# Solution key: minimum p-base charge in a vertical GaN trench MOSFET

## Question

A GaN trench MOSFET has, from top to bottom, an n⁺ source, a p-base of thickness $t$, a drift layer of thickness $d$ and an n⁺ drain. The device is off. The field at the junction between base and drift layer is $E_m=$ 3 × 10⁶ V/cm, and the base holds 5 × 10¹⁸ Mg atoms per cm³. Find the base charge per area that is needed to keep holes in the base, first in a model with a single charged sheet and then for an extended base.

**Premises and conventions**

- The axis $x$ runs from the source plane, $x=0$, to the drain plane, $x=t+d$. The field is one-dimensional and parallel to the c axis.
- $\psi$ is the electrostatic potential and $F=d\psi/dx$. A positive $F$ drives electrons towards the drain. With the charge density $\rho$, Poisson's equation is $\varepsilon\,dF/dx=-\rho$.
- Source and drain are conducting planes of the same n⁺ material, with $\psi(0)=0$ and $\psi(t+d)=V_D$.
- Every Mg atom in the base carries the charge $-q$, with $q>0$. There are no compensating donors in the base, no mobile electrons in base or drift layer, and no interface charge at $x=t$. The acceptor density is thus $N_A=$ 5 × 10¹⁸ cm⁻³.
- The base contact is tied to the source. Where the base holds holes in equilibrium with this contact, its potential is $-V_s$, with an assumed $V_s=$ 3 V. Where the holes are gone, the potential is $-V_s$ or higher.
- The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 10.4 parallel to c (wurtzite GaN at 300 K, compiled value, Ioffe Institute).

**The one-sheet model.** All acceptors of the base sit in one sheet at $x=t/2$, with $\sigma=N_At$ acceptors per area. The sheet also carries $p_s\ge 0$ holes per area. The drift layer is free of charge. The state $p_s>0$ is the model's counterpart of a neutral part of the base.

**Parts**

(a) Relate the fields on the two sides of the sheet to its charge. (3 marks)

(b) Solve the model for a given $V_D$, with and without holes on the sheet. (5 marks)

(c) Find the conditions at given $E_m$ for an electron barrier and for remaining holes. Show what the drift thickness changes. (4 marks)

(d) Evaluate the conditions for bases of 30, 40, 55 and 100 nm. (4 marks)

(e) Prove the general bound for an extended base with any acceptor profile, and solve the uniform base in the depletion approximation. (6 marks)

(f) Compare the sheet with the uniform base. (3 marks)

## Solution

### (a) Gauss's law at the sheet

Let the sheet lie at the potential $-\varphi$. For $\varphi>0$ it is a barrier of energy $q\varphi$ for electrons from the source. Between source and sheet there is no charge, so $F$ is constant there:

$$F=-E_s,\qquad E_s=\frac{\varphi}{t/2}.$$

Between sheet and drain there is no charge either. There $F$ has the value that it takes at the junction $x=t$, namely $F=E_m$.

Integration of Poisson's equation across the sheet, whose charge per area is $-q(\sigma-p_s)$, gives

$$\boxed{\;\varepsilon\,(E_m+E_s)=q\,(\sigma-p_s)\;}\qquad(1)$$

For $\varphi>0$ the uncompensated acceptors together end the field lines that start in the drain and those that start in the source.

### (b) Closed solution at given drain voltage

Write $a=t/2$ for the distance from source to sheet and $b=t/2+d$ for the distance from sheet to drain. The potential rises from $-\varphi$ to $V_D$ over the distance $b$, so

$$V_D=bE_m-\varphi=bE_m-aE_s.\qquad(2)$$

**Holes present.** The contact fixes $\varphi=V_s$. Equations (2) and (1) give

$$E_m=\frac{V_D+V_s}{b},\qquad p_s=\sigma-\frac{\varepsilon E_m}{q}-\frac{\varepsilon V_s}{qa}.\qquad(3)$$

The hole density falls linearly as $V_D$ rises.

**Holes absent.** Now $p_s=0$, and (1) and (2) are two linear equations for the two fields:

$$E_s=\frac{b\,q\sigma/\varepsilon-V_D}{a+b},\qquad E_m=\frac{a\,q\sigma/\varepsilon+V_D}{a+b},\qquad \varphi=aE_s.\qquad(4)$$

The barrier falls linearly as $V_D$ rises.

**Where the two states meet.** Setting $p_s=0$ in (3), or $\varphi=V_s$ in (4), gives the same voltage,

$$V_D^*=\frac{b\,q\sigma}{\varepsilon}-\frac{a+b}{a}\,V_s ,$$

and both solutions have the junction field $E_m^*=q\sigma/\varepsilon-V_s/a$ there. Below $V_D^*$ the state with holes has $p_s>0$, while (4) would give $\varphi>V_s$, which the contact rule excludes. Above $V_D^*$ equation (3) would give $p_s<0$, while (4) gives $\varphi<V_s$. So one state applies at each voltage, and the solution is continuous.

### (c) The two conditions at given junction field

**Barrier.** Without holes, (1) gives

$$\varphi=\frac t2\left(\frac{q\sigma}{\varepsilon}-E_m\right),$$

which is positive exactly when $\sigma>\varepsilon E_m/q$. With holes, $\varphi=V_s>0$, and (3) with $p_s>0$ shows that $\sigma>\varepsilon E_m/q$ holds as well. In both states, therefore,

$$\boxed{\;\text{barrier for electrons}\iff N_At>\frac{\varepsilon E_m}{q}\;}\qquad(5)$$

At equality the field at the source plane is zero. With less charge $F$ is positive there and drives electrons from the source into the base, so the premise of an electron-free base ends at equality.

**Remaining holes.** From (3) with $a=t/2$,

$$\boxed{\;p_s>0\iff N_At>\frac{\varepsilon E_m}{q}+\frac{2\varepsilon V_s}{qt}\;}\qquad(6)$$

The second term is the acceptor charge that ends the field lines from the source. It is positive, so (6) implies (5). The condition $N_At>\varepsilon E_m/q$ is thus necessary for remaining holes, but it is not sufficient.

**Role of the drift layer.** Neither (5) nor (6) contains $d$. The drift thickness enters through (2): at fixed $E_m$, an increase of $d$ by $\Delta d$ raises the drain voltage by $E_m\Delta d$ and leaves the base charge balance as it was. The independence refers to a fixed junction field. At fixed $V_D$ the field itself depends on $d$, as (3) and (4) show.

### (d) Numbers

The minimum charge in (5), counted in acceptors per area, is

$$\sigma_0=\frac{\varepsilon E_m}{q},$$

which equals 1.72 × 10¹³ cm⁻². At the given Mg density this corresponds to the thickness $t_0=\sigma_0/N_A=$ 34.5 nm.

For condition (6) define the length

$$L=\sqrt{\frac{2\varepsilon V_s}{qN_A}},$$

which is 26.3 nm. Division of (6) by $N_A$ and multiplication by $t$ give $t^2-t_0t-L^2>0$. The product of the two roots is $-L^2$, so one root is positive, and holes remain for

$$t>t_1=\frac{t_0+\sqrt{t_0^2+4L^2}}{2}.\qquad(7)$$

Here $t_1=$ 48.7 nm. With the same lengths, the barrier without holes and the hole density with holes are

$$\varphi=V_s\,\frac{t(t-t_0)}{L^2},\qquad p_s=N_A\left(t-t_0-\frac{L^2}{t}\right).$$

| $t$ (nm) | $N_At$ (cm⁻²) | Barrier $\varphi$ (V) | Holes $p_s$ (cm⁻²) |
|---|---|---|---|
| 30 | 1.50 × 10¹³ | none | none |
| 40 | 2.00 × 10¹³ | 0.960 | none |
| 55 | 2.75 × 10¹³ | 3 | 3.99 × 10¹² |
| 100 | 5.00 × 10¹³ | 3 | 2.93 × 10¹³ |

The first base violates (5). The second satisfies (5) but violates (6): it has a barrier and no holes. The last two satisfy both conditions.

To see the role of $d$, take the base of 100 nm. With a drift layer of 5000 nm, the stated junction field belongs to $V_D=$ 1512 V. With 15000 nm it belongs to 4512 V. The hole density is the one in the last row of the table in both cases.

The barriers of 3 V, the hole densities and the drain voltages rest on the assumed $V_s$ and belong to the model. The barrier of 0.960 V does not contain $V_s$, as long as $V_s$ exceeds it. The value of $\sigma_0$ does not contain $V_s$.

### (e) The extended base

**General bound.** Let the base have any acceptor profile $N_A(x)>0$ and hole density $p(x)\ge0$. A neutral part is an interval $x_1<x<x_2$ inside the base in which $\rho=0$ and $F=0$. Integration of Poisson's equation from $x_2$ to the junction gives

$$\varepsilon E_m=q\int_{x_2}^{t}\big[N_A(x)-p(x)\big]dx\;\le\;q\int_{x_2}^{t}N_A(x)\,dx\;<\;q\int_0^tN_A(x)\,dx .$$

The first inequality uses $p\ge0$. The second is strict because the neutral part contains acceptors that the integral from $x_2$ leaves out. Hence

$$\boxed{\;\text{neutral part}\;\Longrightarrow\;\int_0^tN_A\,dx>\frac{\varepsilon E_m}{q}\;}\qquad(8)$$

For a uniform base the integral is $N_At$. The integration ends at $x=t$, so neither the thickness nor the donor profile of the drift layer enters. The proof does not use the depletion approximation.

The same integration from the source plane to $x_1$, with $F(0)=-E_s$, gives $\varepsilon E_s=q\int_0^{x_1}(N_A-p)\,dx$. Since $\rho=0$ in the neutral part, the sum of the two results is

$$\varepsilon(E_m+E_s)=q\int_0^t\big[N_A(x)-p(x)\big]dx,$$

which is equation (1) with the sheet densities replaced by integrals.

**Uniform base.** In the depletion approximation $p=0$ in the depleted layers and $p=N_A$ in the neutral part. On the drift side, $F$ grows from zero with the slope $qN_A/\varepsilon$ until it reaches $E_m$. This layer has the width $\varepsilon E_m/(qN_A)=t_0$. On the source side a layer of width $x_s$ carries the potential difference

$$V_s=\int_0^{x_s}\frac{qN_A}{\varepsilon}(x_s-x)\,dx=\frac{qN_Ax_s^2}{2\varepsilon},$$

so $x_s=L$. A neutral part exists exactly when the base is thicker than both layers together:

$$\boxed{\;t>t_2=t_0+L\iff N_At>\frac{\varepsilon E_m}{q}+\sqrt{\frac{2\varepsilon N_AV_s}{q}}\;}\qquad(9)$$

The numbers of the model give $t_2=$ 60.7 nm, or a charge of 3.04 × 10¹³ acceptors per cm².

**Depleted uniform base.** For $t_0<t<t_2$ the two layers have merged. From the junction backwards, $F(x)=E_m-qN_A(t-x)/\varepsilon$, which vanishes at $x=t-t_0$. The potential has its minimum there, and integration from the source plane gives the barrier

$$\varphi=-\int_0^{t-t_0}F\,dx=\frac{qN_A}{2\varepsilon}(t-t_0)^2=V_s\left(\frac{t-t_0}{L}\right)^2.\qquad(10)$$

It equals $V_s$ at $t=t_2$ and vanishes at $t=t_0$. Condition (5) is therefore the barrier condition of the uniform base too.

### (f) Comparison

| Quantity | One sheet | Uniform base |
|---|---|---|
| Thickness at which the barrier vanishes (nm) | 34.5 | 34.5 |
| Thickness above which holes remain (nm) | 48.7 | 60.7 |
| Barrier at $t=$ 40 nm (V) | 0.960 | 0.132 |
| Barrier at $t=$ 55 nm (V) | 3 | 1.83 |
| Barrier at $t=$ 100 nm (V) | 3 | 3 |

**What agrees.** The bound $N_At>\varepsilon E_m/q$ is the same in the sheet, in the uniform base and in the general statement (8). It follows from Gauss's law, which relates the junction field to the total acceptor charge of the base, wherever the acceptors sit in it.

**What differs.** The charge spent on the source side depends on where the acceptors sit. Insertion of $t_2$ into the polynomial of the sheet gives

$$t_2^2-t_0t_2-L^2=t_0L>0,$$

so $t_2>t_1$: the uniform base needs more charge to keep a neutral part than the sheet needs to keep holes. When both models are depleted, the ratio of the sheet's barrier to that of the uniform base is $t/(t-t_0)$, which exceeds 1.

The plot below shows the barrier $\varphi$ against the base thickness in both models, for $E_m=$ 3 × 10⁶ V/cm, $N_A=$ 5 × 10¹⁸ cm⁻³ and $V_s=$ 3 V, with zero drawn where there is no barrier. Both curves leave zero at $t_0$, but the sheet's barrier rises faster and reaches $V_s$ at $t_1$, while that of the uniform base reaches it only at $t_2$.

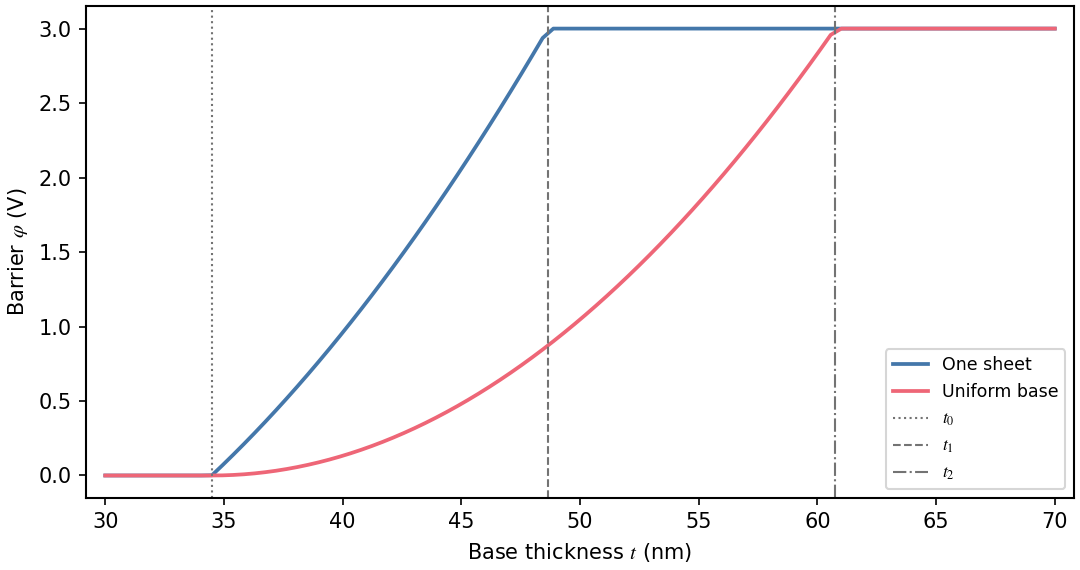

**The base between the two limits.** The thickness 55 nm lies between $t_1$ and $t_2$. The sheet keeps its holes up to the junction field $qN_At/\varepsilon-2V_s/t=$ 3.69 × 10⁶ V/cm. The uniform base keeps a neutral part up to $qN_A(t-L)/\varepsilon=$ 2.50 × 10⁶ V/cm. The stated junction field lies between these values, so the uniform base of this thickness is depleted although it satisfies the necessary bound.

**The limit that joins the models.** For $V_s\to0$ the length $L$ vanishes, and both $t_1$ and $t_2$ tend to $t_0$. The bound $\varepsilon E_m/q$ is then the full condition in both models. For $V_s>0$ it remains the minimum for a barrier, and the source term in (6) or (9) has to be added for remaining holes.

**Final answer.** At the stated junction field a neutral part requires more than 1.72 × 10¹³ acceptors per cm², whatever the drift thickness. At the stated Mg density this means a base thicker than 34.5 nm. With the assumed $V_s$, the uniform base has a neutral part when it is thicker than 60.7 nm.